\section{Interdiffusivity from the decay of superlattice satellites}

The interdiffusivity $D$ of a weakly modulated superlattice follows from the rate at which its diffraction satellites fade during an anneal. For the satellite of order $n\neq 0$ and a superlattice of period $\Lambda$, the result derived here is
\begin{equation}
\frac{d\ln I_n}{dt}=-\frac{8\pi^2 n^2 D}{\Lambda^2},
\label{eq:result}
\end{equation}
to leading order in the composition modulation. The derivation has three parts: the decay of each composition harmonic, the displacement of the atomic planes that accompanies it, and the kinematic amplitude that both produce.

\subsection{Premises and conventions}

The sample is a Si/SiGe superlattice with its growth axis along [001]. Its composition varies along this axis alone. The following premises are used.

\begin{enumerate}
\item The diffracting part of the stack has $N$ identical periods, each with $M$ atomic planes. It stays periodic during the anneal, so exchange with the cap and the substrate is excluded.
\item The interdiffusivity $D$ depends on neither composition, position nor time.
\item The layers stay coherent with the substrate. The spacing of adjacent planes is linear in the local Ge fraction.
\item Scattering is kinematic: each plane is reached by the same incident wave, and the scattered waves add without further scattering. The signal of the superlattice is taken without substrate, cap and background contributions.
\item The momentum transfer $Q$ is parallel to the growth axis. The mean scattering amplitude of a plane is linear in its Ge fraction, and its coefficients at fixed $Q$ are unchanged by the anneal.
\item All intensities are satellite peak values, recorded at the same temperature and with the same instrument settings.
\end{enumerate}

Let $\bar d$ be the mean plane spacing, so that $\Lambda=M\bar d$. Plane $j$ has the reference coordinate $Z_j=j\bar d$, and $D$ is defined with respect to $Z$. The Ge fraction is written as $x=\bar x+\xi$, where $\bar x$ is the mean over a period. Phases follow the convention $e^{iQz}$.

The modulation is expanded in harmonics,
\begin{equation}
\xi(Z,t)=\sum_{0<|m|<M/2}c_m(t)\,e^{iq_mZ},\qquad q_m=\frac{2\pi m}{\Lambda}.
\label{eq:fourier}
\end{equation}
Since $\xi$ is real, $c_{-m}=c_m^*$. The restriction $|m|<M/2$ is a premise about the profile: it makes the values at the $M$ planes determine the coefficients uniquely. The size of the modulation is measured by a number $\varepsilon$, with $c_m(0)=\varepsilon\gamma_m$ and fixed $\gamma_m$.

\subsection{Decay of the composition harmonics}

Fick's first law gives the Ge flux, divided by the constant number of sites per reference volume, as $-D\,\partial x/\partial Z$. Conservation of Ge equates the rate of change of $x$ to minus the divergence of this flux. With constant $D$,
\begin{equation}
\frac{\partial \xi}{\partial t}=D\frac{\partial^2\xi}{\partial Z^2}.
\label{eq:fick}
\end{equation}
The mean $\bar x$ drops out because periodicity makes the net flux into one period zero, which keeps $\bar x$ constant.

Insert Eq.~\eqref{eq:fourier} into Eq.~\eqref{eq:fick}. Two derivatives with respect to $Z$ multiply harmonic $m$ by $(iq_m)^2=-q_m^2$. The harmonics are linearly independent, so their coefficients must agree one by one:
\begin{equation}
\frac{dc_m}{dt}=-Dq_m^2c_m,\qquad
c_m(t)=c_m(0)\,e^{-Dq_m^2t}.
\label{eq:harmonic}
\end{equation}
No harmonic feeds another. The factor $m^2$ in $q_m^2$ makes the third harmonic decay at nine times the rate of the first.

\subsection{Displacement of the atomic planes}

A Ge-rich region changes the spacing of the planes as well as their scattering amplitude. Let $\eta$ be the relative change of plane spacing per unit Ge fraction. The spacing between planes $j$ and $j+1$ is assigned the mean composition of the two planes. With actual positions $z_j=j\bar d+u_j$, this gives
\begin{equation}
u_{j+1}-u_j=\frac{\eta\bar d}{2}\left(\xi_j+\xi_{j+1}\right).
\label{eq:spacing}
\end{equation}
The sum of the right-hand side over one period vanishes, because the sum of $\xi_j$ vanishes. The displacement is therefore periodic, and the actual period remains $M\bar d=\Lambda$ throughout the anneal.

Write $u_j=\sum_m U_m e^{iq_mZ_j}$ and $\theta_m=q_m\bar d=2\pi m/M$. The harmonic $U_0$ is a common translation and is set to zero by the choice of origin. For the other harmonics, Eq.~\eqref{eq:spacing} becomes
\begin{equation}
U_m\left(e^{i\theta_m}-1\right)=\frac{\eta\bar d}{2}\left(e^{i\theta_m}+1\right)c_m.
\end{equation}
Take the factor $e^{i\theta_m/2}$ out of both brackets. The left bracket leaves $2i\sin(\theta_m/2)$ and the right one leaves $2\cos(\theta_m/2)$. Hence
\begin{equation}
U_m=-ib_mc_m,\qquad b_m=\frac{\eta\bar d}{2}\cot\frac{\pi m}{M}.
\label{eq:displacement}
\end{equation}
The division is allowed since $\sin(\theta_m/2)\neq0$ for $0<|m|<M/2$. The factor $b_m$ contains no time, so each displacement harmonic decays in proportion to the composition harmonic of the same order.

For a coherent layer, $\eta$ follows from elasticity. Let $\kappa$ be the relative change of the relaxed lattice parameter per unit Ge fraction. A layer of fraction $x$, held at the in-plane lattice parameter of Si, has the in-plane strain $\epsilon_\parallel=-\kappa x$ to first order in $\kappa$. The surface is free of normal stress, so that
\begin{equation}
C_{11}\epsilon_\perp+2C_{12}\epsilon_\parallel=0,
\qquad
\epsilon_\perp=\frac{2C_{12}}{C_{11}}\kappa x.
\end{equation}
The spacing along the growth axis changes by the relaxed part $\kappa x$ plus the elastic part $\epsilon_\perp$. To first order in $\kappa$, this gives
\begin{equation}
\eta=\kappa\left(1+\frac{2C_{12}}{C_{11}}\right).
\label{eq:eta}
\end{equation}

\subsection{Kinematic amplitude of a satellite}

Let plane $j$ scatter with amplitude $f_j=\bar f+f'\xi_j$, where $f'$ is the derivative with respect to Ge fraction. Both coefficients are taken at the value of $Q$ considered. The total amplitude is
\begin{equation}
A(Q)=\sum_{j=0}^{NM-1}\left(\bar f+f'\xi_j\right)e^{iQ(j\bar d+u_j)}.
\label{eq:amplitude}
\end{equation}
The satellites of the main reflection with integer index $L$ lie at
\begin{equation}
Q_n=\frac{2\pi L}{\bar d}+\frac{2\pi n}{\Lambda},\qquad 0<|n|<M/2.
\label{eq:position}
\end{equation}
With four atomic planes per cubic lattice parameter along [001], $L=1$ is the 004 reflection. At $Q_n$ the phase advance over one period is $2\pi(LM+n)$, a multiple of $2\pi$. The $N$ periods thus add in phase. The satellite position is constant because $\bar d$ and $\Lambda$ are constant.

Within a period, $e^{iQ_nj\bar d}=e^{iq_nZ_j}$, since $e^{2\pi iLj}=1$. The remaining factor of each term is expanded in the modulation:
\begin{equation}
\left(\bar f+f'\xi_j\right)e^{iQ_nu_j}
=\bar f+f'\xi_j+iQ_n\bar f u_j+O(\varepsilon^2).
\label{eq:expand}
\end{equation}
The sum over planes uses the orthogonality relation
\begin{equation}
\sum_{j=0}^{M-1}e^{i(q_n+q_m)Z_j}=
\begin{cases}M,& n+m\equiv0\pmod M,\\0,&\text{otherwise.}\end{cases}
\label{eq:orth}
\end{equation}
The constant term $\bar f$ corresponds to $m=0$ and gives zero. In the linear terms, the condition $|m|,|n|<M/2$ leaves $m=-n$. With Eq.~\eqref{eq:displacement} and $b_{-n}=-b_n$,
\begin{equation}
A(Q_n)=NM\,S_n\,c_{-n}(t)+O(\varepsilon^2),
\qquad
S_n=f'-Q_n\bar f\,b_n.
\label{eq:linear}
\end{equation}
The first part of $S_n$ comes from the contrast in scattering amplitude, the second from the modulation of the plane spacing. If $L\geq1$, $\eta\neq0$ and $f'/\bar f$ is real, nonzero and of the same sign at both positions, the two parts add for one of the satellites $\pm n$ and subtract for the other. Neither part depends on time.

\subsection{Decay rate of the intensity}

The peak intensity is $I_n=K|A(Q_n)|^2$, with a constant instrument factor $K$. Assume $S_n\neq0$ and $\gamma_n\neq0$, so that the satellite has a linear term. Equations~\eqref{eq:harmonic} and \eqref{eq:linear} then give
\begin{equation}
I_n(t)=K N^2M^2|S_n|^2|c_n(0)|^2e^{-2Dq_n^2t}\left[1+O(\varepsilon)\right],
\label{eq:intensity}
\end{equation}
where $|c_{-n}|=|c_n|$ was used. The factor 2 in the exponent arises from squaring the amplitude.

The bracket can be differentiated without changing its order in $\varepsilon$. The amplitude is an analytic function of finitely many coefficients $c_m(t)$, and each of these is $\varepsilon$ times a smooth function of time. At fixed $t$, the limit $\varepsilon\to0$ therefore gives
\begin{equation}
\frac{d\ln I_n}{dt}=-2Dq_n^2=-2D\left(\frac{2\pi n}{\Lambda}\right)^2=-\frac{8\pi^2n^2D}{\Lambda^2},
\end{equation}
which is Eq.~\eqref{eq:result}. All factors that are constant in time have dropped out: no value of $K$, $N$, $S_n$ or the initial modulation is needed to obtain $D$.

\subsection{Order of the limits}

The second-order terms show why the limit is taken at fixed time. Continuing the expansion in Eq.~\eqref{eq:expand} adds $iQ_nf'\xi_ju_j-\tfrac12Q_n^2\bar f u_j^2$. After summation with Eq.~\eqref{eq:orth}, the amplitude gains
\begin{equation}
NM\sum_{m+m'\equiv-n}\left(Q_nf'b_{m'}+\tfrac12Q_n^2\bar f\,b_mb_{m'}\right)c_mc_{m'},
\label{eq:second}
\end{equation}
where the congruence is modulo $M$. Each product decays with the factor $\exp[-D(q_m^2+q_{m'}^2)t]$.

For $n=2$, the pair $m=m'=-1$ contributes a term that decays as $\exp(-2Dq_1^2t)$. The linear term decays as $\exp(-4Dq_1^2t)$. If the coefficient of the pair is nonzero, the ratio of the second-order term to the linear one grows as $\exp(2Dq_1^2t)$. A small initial modulation thus does not ensure Eq.~\eqref{eq:result} for the second satellite at arbitrarily late times.

For $n=\pm1$, a profile with odd harmonics has no second-order term if $M$ is even. The sum of two odd numbers is even, whereas $-n$ plus any multiple of $M$ is odd. The first correction to the amplitude is then of third order. 

\subsection{Evaluation of an anneal}

Let $r=I_n(t)/I_n(0)$ be the measured intensity ratio after an isothermal anneal of duration $t$. Integration of Eq.~\eqref{eq:result} gives
\begin{equation}
D=\frac{\Lambda^2}{8\pi^2n^2t}\ln\frac1r.
\label{eq:extract}
\end{equation}
A small uncertainty $\delta r$ enters through the derivative of this expression with respect to $r$. For fixed $\Lambda$ and $t$,
\begin{equation}
\delta D=\frac{\Lambda^2}{8\pi^2n^2t}\,\frac{\delta r}{r},
\qquad
\frac{\delta D}{D}=\frac{\delta r}{r\ln(1/r)}.
\label{eq:error}
\end{equation}

\subsection{Numerical illustration: spacer anneal of a Si/SiGe stack}

Consider a model monitor superlattice with low Ge content, exposed to the spacer anneal of a nanosheet transistor process. Its period is 7.89~nm and contains 58 atomic planes. The low-angle first satellite of the 004 reflection, $n=-1$, falls to a fraction $r=$ 0.90 of its initial peak intensity in 1800~s. These are given data of the exercise. Equation~\eqref{eq:extract} yields
\[
D=\text{4.61 \times 10^{-19}}\ \text{cm}^2/\text{s}.
\]
A given reading uncertainty $\delta r=$ 0.005 contributes $\delta D=$ 2.4 × 10⁻²⁰~cm$^2$/s by Eq.~\eqref{eq:error}. The amplitude of the first composition harmonic has fallen to 0.949 of its initial value. For a third satellite with a nonzero linear term, Eq.~\eqref{eq:result} predicts the intensity ratio $r^9=$ 0.387.

The smallness of the modulation can be tested on an explicit profile. Assume a mean Ge fraction $\bar x=$ 0.02 and the initial modulation
\begin{equation}
\xi(Z,0)=a\left[\cos(q_1Z)-\tfrac13\cos(3q_1Z)\right],
\label{eq:profile}
\end{equation}
with an assumed amplitude $a=$ 0.02. Its extreme values are $\pm2\sqrt2\,a/3$, reached where $q_1Z$ is an odd multiple of $\pi/4$, so the Ge fraction stays positive.

Assume further $\kappa=$ 0.04 and a real scattering contrast $f'/\bar f=$ 2. The elastic constants are those of Si, compiled by Oses (2018): $C_{11}=$ 165.64~GPa and $C_{12}=$ 63.94~GPa. They are assumed to hold for all layers. Equation~\eqref{eq:eta} then gives $\eta=$ 0.0709. The phase $|Q_nu_j|$ is bounded by the sum of its two harmonic amplitudes, which is 0.090~rad. Equation~\eqref{eq:linear} gives $S_{-1}/\bar f=$ 6.04 and $S_{1}/\bar f=$ −2.18, so the low-angle satellite is the stronger one in this model.

The amplitude sum in Eq.~\eqref{eq:amplitude} is now evaluated for $n=-1$ without expanding the exponential. The profile before the anneal is Eq.~\eqref{eq:profile}. After the anneal, its two harmonics are reduced by the factors in Eq.~\eqref{eq:harmonic}, with the value of $D$ found above. In both profiles $\xi_j$ is even and $u_j$ is odd in $j$. The terms of planes $j$ and $M-j$ are therefore complex conjugates, and the exponential in the sum over a period can be replaced by its real part $\cos[Q_n(j\bar d+u_j)]$. The two sums give an intensity ratio of 0.90024. Inserted into Eq.~\eqref{eq:extract}, this ratio returns an interdiffusivity that is 99.75\,\% of the value used for the anneal. For the assumed profile, the deviation from this value is smaller than the contribution of the reading uncertainty, which is 5.3\,\% of $D$.

The plot below shows the relative uncertainty $\delta D/D$ of Eq.~\eqref{eq:error} against the intensity ratio $r$, with the reading uncertainty held at $\delta r=$ 0.005. It has a minimum of 1.4\,\% at $r=1/e$ and rises steeply as $r$ approaches 1. The anneal of the exercise, at $r=$ 0.90, lies on this rising side, so a longer anneal that brings $r$ closer to $1/e$ would reduce this contribution.

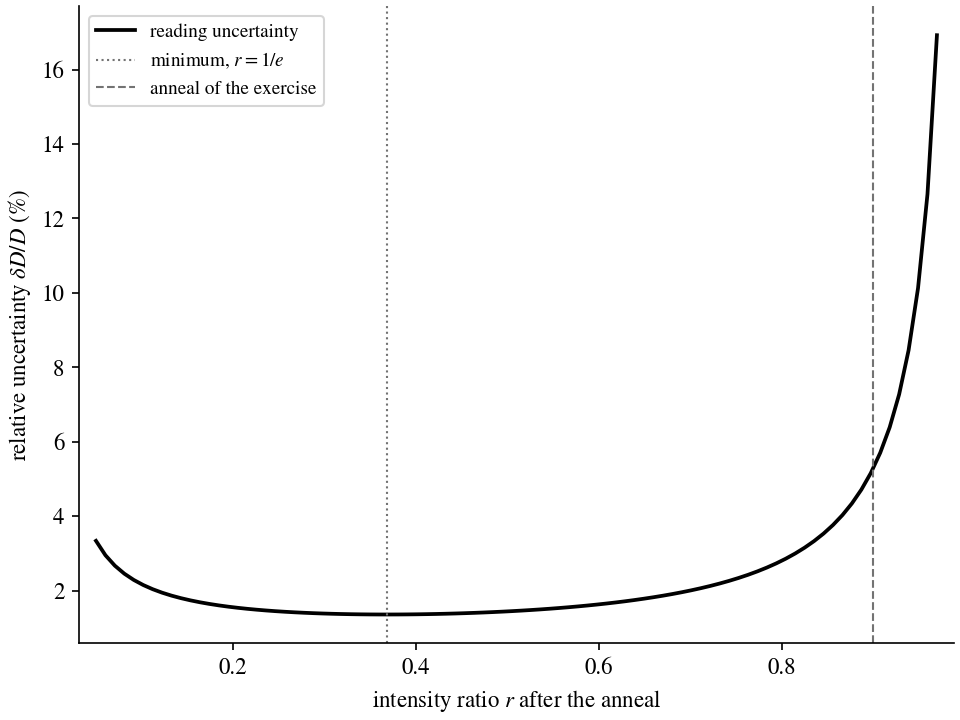

